# Thermal runaway current for a power-law on-resistance

## Statement

A unipolar device carries a constant current $I$. Its on-resistance follows

$$R_{on}(T)=R_0\left(\frac{T}{T_0}\right)^n,\qquad n>1,$$

with $T$ the absolute junction temperature, $T_0$ the absolute ambient temperature and $R_0$ the resistance at $T=T_0$. The thermal resistance $R_{th}$ from junction to ambient is constant, and conduction loss is the sole heat source.

**Result.** A steady state exists if and only if

$$I^2\le I_c^2=\frac{T_0}{R_0R_{th}}\,\frac{(n-1)^{n-1}}{n^n}.$$

At $I=I_c$ the junction sits at

$$T_c=\frac{n}{n-1}\,T_0 .$$

**Scaling.** In steady state the temperature rise equals $R_{th}$ times the dissipated power:

$$T-T_0=R_{th}I^2R_0\left(\frac{T}{T_0}\right)^n .$$

Define

$$x=\frac{T}{T_0},\qquad g=\frac{I^2R_0R_{th}}{T_0}.$$

The balance becomes

$$x=1+g\,x^n. \tag{1}$$

The number $g$ is the temperature rise, in units of $T_0$, that the current would cause if the resistance stayed at $R_0$. For $g>0$ every positive solution has $x>1$. The claim to prove is that (1) has a solution if and only if

$$g\le g_c=\frac{(n-1)^{n-1}}{n^n}.$$

## Route 1: net heating at fixed current

Hold the current fixed and follow the temperature in time. Let the junction have a constant heat capacity $C>0$, and set $\tau=R_{th}C$. Energy conservation gives

$$C\frac{dT}{dt}=I^2R_{on}(T)-\frac{T-T_0}{R_{th}} .$$

Multiply by $R_{th}/T_0$:

$$\tau\frac{dx}{dt}=f(x),\qquad f(x)=1+g\,x^n-x. \tag{2}$$

Steady states are the zeros of $f$.

**Step 1: shape of $f$.** For $g>0$ and $x>0$,

$$f'(x)=n g\,x^{n-1}-1,\qquad f''(x)=n(n-1)g\,x^{n-2}>0 .$$

So $f$ is strictly convex. It tends to 1 as $x\to0$ and to infinity as $x\to\infty$. Its single minimum lies where $f'=0$:

$$x_m=(ng)^{-1/(n-1)} .$$

**Step 2: minimum value.** At the minimum $g\,x_m^{n-1}=1/n$, hence $g\,x_m^n=x_m/n$ and

$$f(x_m)=1-\frac{n-1}{n}\,x_m .$$

**Step 3: condition for a zero.** A zero exists if and only if $f(x_m)\le0$, that is

$$x_m\ge\frac{n}{n-1}.$$

Insert $x_m$ and raise both sides to the power $-(n-1)$, which reverses the inequality:

$$ng\le\left(\frac{n-1}{n}\right)^{n-1}
\quad\Longleftrightarrow\quad
g\le\frac{(n-1)^{n-1}}{n^n}=g_c .$$

**Step 4: the limit.** At $g=g_c$ the minimum touches zero. The single steady state is $x_m=n/(n-1)$, so $T_c=nT_0/(n-1)$. Converting $g_c$ back to current gives $I_c$. This completes the first derivation.

**Stability.** For $0<g<g_c$ there are two zeros, $x_-<x_m<x_+$.

- At $x_-$ the slope $f'$ is negative: a small deviation decays.
- At $x_+$ the slope is positive: a small deviation grows.
- A device switched on at $x=1$ starts with $f(1)=g>0$ and heats monotonically towards $x_-$.

For $g>g_c$, $f(x)\ge f(x_m)>0$ at every temperature, so heating never stops. At large $x$ the integrand in

$$t=\tau\int_1^\infty\frac{dx}{f(x)}$$

falls as $x^{-n}/g$. Since $n>1$, the integral converges: within the model the temperature diverges in finite time.

## Route 2: an inequality without derivatives

Start again from (1), solved for the drive:

$$g=\frac{x-1}{x^n},\qquad x>1 .$$

The weighted arithmetic–geometric mean inequality states, for $u,v\ge0$ and $0<\theta<1$,

$$\theta u+(1-\theta)v\ge u^\theta v^{1-\theta},$$

with equality if and only if $u=v$.

**Step 1: split $x$.** Take

$$\theta=\frac1n,\qquad u=n(x-1),\qquad v=\frac{n}{n-1}.$$

Since $n>1$, the weight lies between 0 and 1. The left side is $(x-1)+1=x$. Therefore

$$x\ge\left[n(x-1)\right]^{1/n}\left(\frac{n}{n-1}\right)^{(n-1)/n}.$$

**Step 2: take the $n$th power.** Both sides are positive, so

$$x^n\ge n(x-1)\left(\frac{n}{n-1}\right)^{n-1}
=(x-1)\,\frac{n^n}{(n-1)^{n-1}} .$$

Division gives

$$g=\frac{x-1}{x^n}\le\frac{(n-1)^{n-1}}{n^n}=g_c .$$

Every steady state obeys this bound, so none exists for $g>g_c$.

**Step 3: the limiting temperature.** Equality requires $u=v$:

$$n(x-1)=\frac{n}{n-1}
\quad\Longrightarrow\quad x=1+\frac1{n-1}=\frac{n}{n-1}.$$

**Step 4: existence below the bound.** The function $(x-1)/x^n$ is continuous on $1\le x\le n/(n-1)$. It equals 0 at the left end and $g_c$ at the right end. By the intermediate value theorem it takes every value between them. Each $g$ with $0\le g\le g_c$ therefore has a steady state with $T\le T_c$. This completes the second derivation.

**Check at $n=2$.** Equation (1) is the quadratic $g x^2-x+1=0$. Real roots need $1-4g\ge0$, so $g_c=1/4$. The double root is $x=1/(2g_c)=2$. Both values agree with the general formulas.

## What each route assumes

| | Route 1 | Route 2 |
|---|---|---|
| Shared premises | one junction temperature, constant $I$, $R_{th}$ and $T_0$, power law at all $T\ge T_0$, $n>1$ | the same |
| Mathematics | second derivative of the power law, convexity | weighted mean inequality, continuity |
| Extra physics | constant $C>0$, for the time evolution | none |
| Yields besides the limit | number of steady states, stability, runaway in finite time | a bound that survives a larger resistance |

The last entry follows from Step 2 of Route 2. Suppose the true resistance satisfies $R(T)\ge R_0(T/T_0)^n$ for all $T\ge T_0$. A steady state then has

$$g=\frac{x-1}{R(T)/R_0}\le\frac{x-1}{x^n}\le g_c .$$

The formula for $I_c$ remains an upper bound on the current, though a steady state at $I_c$ is no longer guaranteed.

The premise $n>1$ is needed for an attained limit:

- For $n<1$, $(x-1)/x^n$ rises from 0 without bound, so every current has a steady state.
- For $n=1$, $x=1/(1-g)$. A steady state needs $g<1$, and $T$ diverges as $g\to1$.

## Numbers for a model MOSFET

Take a model 650 V SiC MOSFET with $n=$ 1.3 at an ambient of 300 K. Assume $R_0=$ 0.025 Ω and $R_{th}=$ 1 K/W. All numbers below belong to this model.

| Quantity | Value |
|---|---|
| $g_c$ | 0.495 |
| $I_c$ | 77.1 A |
| $T_c$ | 1300 K |
| Power at the limit, $T_0/[(n-1)R_{th}]$ | 1000 W |

**Temperature cap.** Let the design cap the junction at an assumed 420 K. This lies below $T_c$, so the cap sets the allowed current. Equation (1) gives

$$I=\sqrt{\frac{T-T_0}{R_{th}R_0(T/T_0)^n}},$$

which is 55.7 A at the cap.

**Thermal gain.** Add a small external power $\delta P$ at fixed current. Linearising the balance gives

$$\delta T=\frac{R_{th}\,\delta P}{1-A},\qquad
A=R_{th}I^2\frac{dR_{on}}{dT}=n g x^{n-1}=n\,\frac{x-1}{x}.$$

At the cap $A=$ 0.371. At $T_c$, $A=1$ and the response diverges.

**Ambient.** Keep the device and raise the ambient to $T_a$. The resistance at ambient becomes $R_0(T_a/T_0)^n$. Substitution into the result gives

$$I_c(T_a)=I_c(T_0)\left(\frac{T_a}{T_0}\right)^{-(n-1)/2}.$$

At 360 K the limit is 75.0 A.

**Overdrive.** At 1.1 times $I_c$, starting from ambient, integration of (2) gives a time of 6.31 $\tau$ to cross $T_c$.

## Where the exponent comes from, and what it hides

Let the channel resistance fall with temperature and the drift resistance rise:

$$\frac{R(T)}{R_0}=r(x)=w\,x^{-a}+(1-w)\,x^{b}.$$

Here $w$ is the channel share at $T_0$. Assume $w=$ 0.3, $a=$ 0.8 and $b=$ 2.2. The logarithmic slope at $T_0$ is

$$\left.\frac{d\ln r}{d\ln x}\right|_{x=1}=-wa+(1-w)b=n,$$

which equals 1.3. The channel thus pulls the exponent down from $b$ to $n$.

The weighted mean inequality applies once more:

$$r(x)\ge x^{-wa}\,x^{(1-w)b}=x^n,$$

with strict inequality for $x>1$. The sum of the two parts therefore has a lower runaway current than the power law with the same slope at $T_0$. Numerical maximisation of $(x-1)/r(x)$ gives:

| | Power law | Channel plus drift |
|---|---|---|
| Largest $g$ | 0.495 | 0.295 |
| Runaway current | 77.1 A | 59.5 A |
| Limiting temperature | 1300 K | 589 K |

The current of 55.7 A stays below both limits. It heats the power-law device to 420 K and the two-part device to 448 K.

The slope at ambient thus does not fix the runaway current. The closed formula rests on the power law at all $T\ge T_0$. If the resistance lies above that law, the formula gives an upper bound.

The channel-plus-drift device reaches its largest steady-state current at a lower junction temperature than the power-law device, and that current is smaller. The curves show the steady-state current against $T$ for $T_0=$ 300 K, $R_0=$ 0.025 Ω and $R_{th}=$ 1 K/W, with $n=$ 1.3 for the power law and $w=$ 0.3, $a=$ 0.8, $b=$ 2.2 for the sum. They nearly coincide close to ambient, where their slopes $d\ln R/d\ln T$ agree, and separate as $T$ rises; the horizontal line marks the current of 55.7 A, which lies below both maxima.

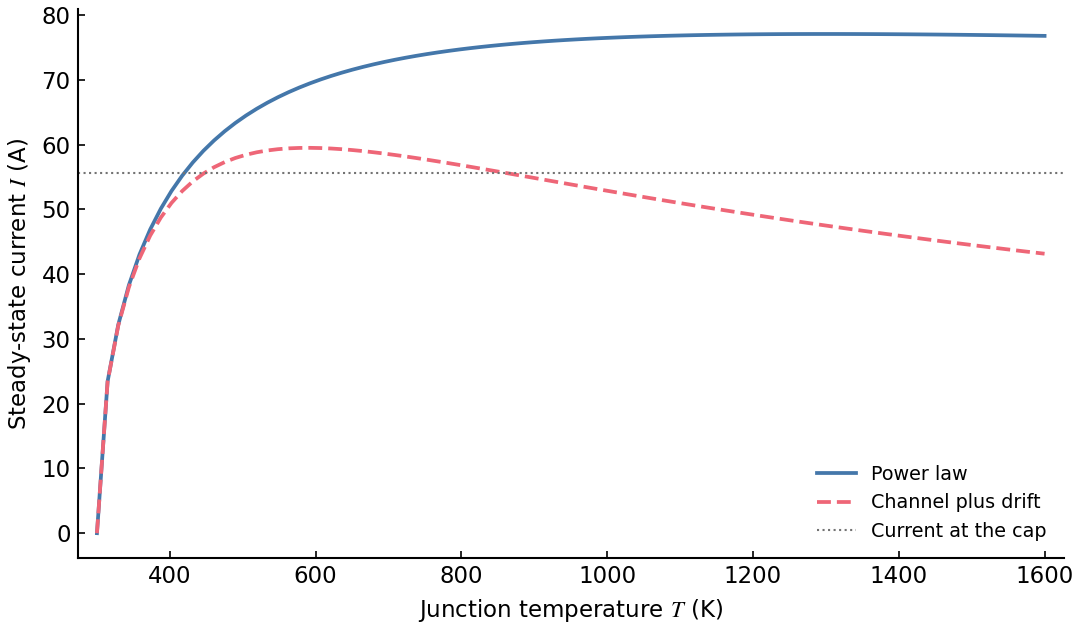

